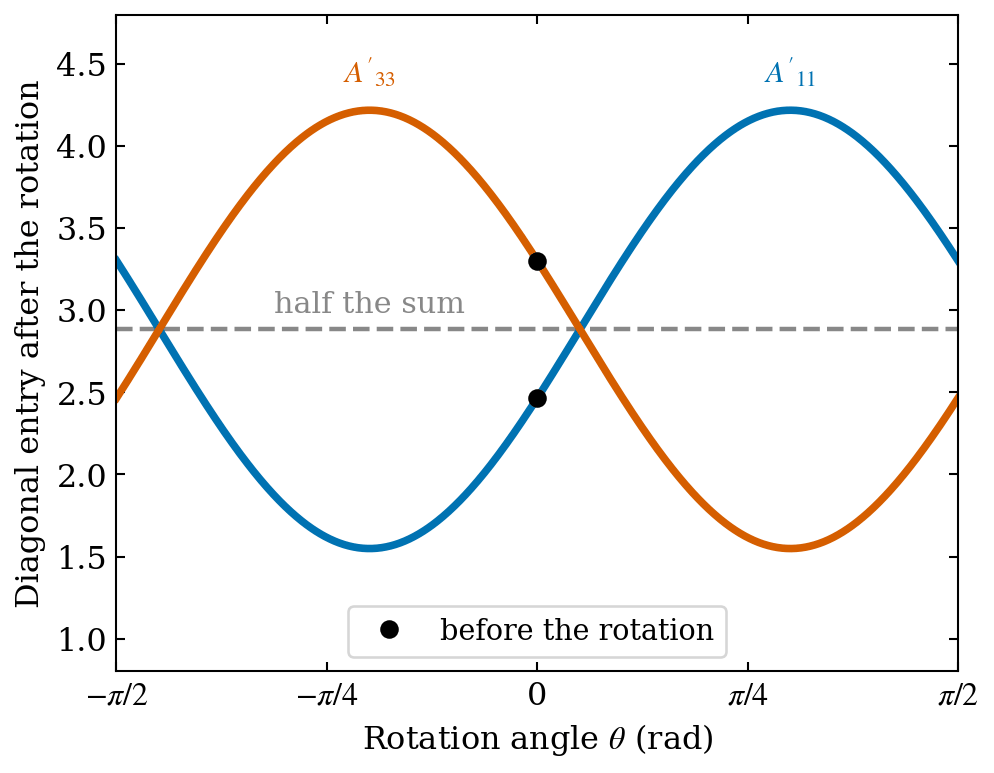

The two curves show diagonal entries of a symmetric 3×3 model matrix $A$ of pure numbers, as its axes 1 and 3 are rotated through an angle $\theta$. The entry that couples these axes, $A_{13}$, is not plotted. Its size and sign can still be recovered from the curves.

**Step 1: what a rotation does to a diagonal entry.** The new first axis is a mixture of the old ones, with weight $\cos\theta$ on axis 1 and $-\sin\theta$ on axis 3. A diagonal entry uses its axis twice, so the weights appear in pairs:

$$A'_{11}=A_{11}\cos^2\theta-2A_{13}\sin\theta\cos\theta+A_{33}\sin^2\theta .$$

Axis 2 takes no part, so no entry that involves it appears.

**Step 2: why the curves are sine waves.** Squares and products of $\sin\theta$ and $\cos\theta$ can be written with the doubled angle. Let $m$ be half the sum of the two original entries and $d=(A_{33}-A_{11})/2$ half their difference. Then

$$A'_{11}=m-d\cos2\theta-A_{13}\sin2\theta .$$

The doubled angle is why one full wave fits into the drawn range of $\pi$. The rotation preserves the sum $A'_{11}+A'_{33}$, so whatever blue gains, orange loses. The curves are mirror images in the dashed line at height $m$.

**Step 3: the size of the hidden entry.** A cosine and a sine of the same angle add up to a single wave, and their amplitudes combine like the sides of a right triangle:

$$r^2=d^2+A_{13}^2 .$$

Two of these three lengths are on the figure. The black dots mark the entries before the rotation, and half their vertical separation gives $d\approx0.4$. For $r$, read the heights of blue's crest and trough and halve the difference. Put your value into

$$|A_{13}|=\sqrt{r^2-d^2}$$

and the result should be close to 1.3. The hidden entry is thus about three times as large as $d$. This is why the waves swing so far beyond the dots: with $A_{13}=0$, the dots would themselves sit at a crest and a trough.

**Step 4: the sign.** Squaring has removed the sign, but the slope keeps it. Differentiating the formula of step 2 gives, at $\theta=0$,

$$\frac{dA'_{11}}{d\theta}=-2A_{13}.$$

Look at which way blue runs through its dot as $\theta$ increases. That direction makes $A_{13}$ negative, for the sense of rotation defined in step 1.

The slope also checks the size. Lay a ruler along blue at the lower dot and extend this tangent to $\theta=\pi/4$. It arrives just below the 4.5 mark, a rise of about 2.0 over 0.785 rad. Half of that slope is again about 1.3.

**Step 5: the slope at every other angle.** Any point on the curve can serve as the start of a further small rotation, so the same rule holds everywhere:

$$\frac{dA'_{11}}{d\theta}=-2A'_{13}(\theta).$$

The blue curve therefore carries the off-diagonal entry along its whole length, as its steepness. Where the curves cross, the two diagonal entries are equal and the coupling has its greatest magnitude, $r$. Where they are flat, the coupling is zero.

Those flat places are what the Jacobi method looks for when it diagonalises a matrix: it rotates until the chosen off-diagonal entry vanishes. It also keeps the angle between $-\pi/4$ and $\pi/4$. Only one pair of turning points lies between those two ticks, and its position tells you which way this matrix is turned and which of the two entries becomes the smaller.

The heights reached there are the eigenvalues of the 2×2 block formed by axes 1 and 3. They are not yet those of the whole matrix, because axis 2 is still coupled to the other two. Further rotations remove that coupling and move the lowest and highest values slightly outward, to 1.496 and 4.258.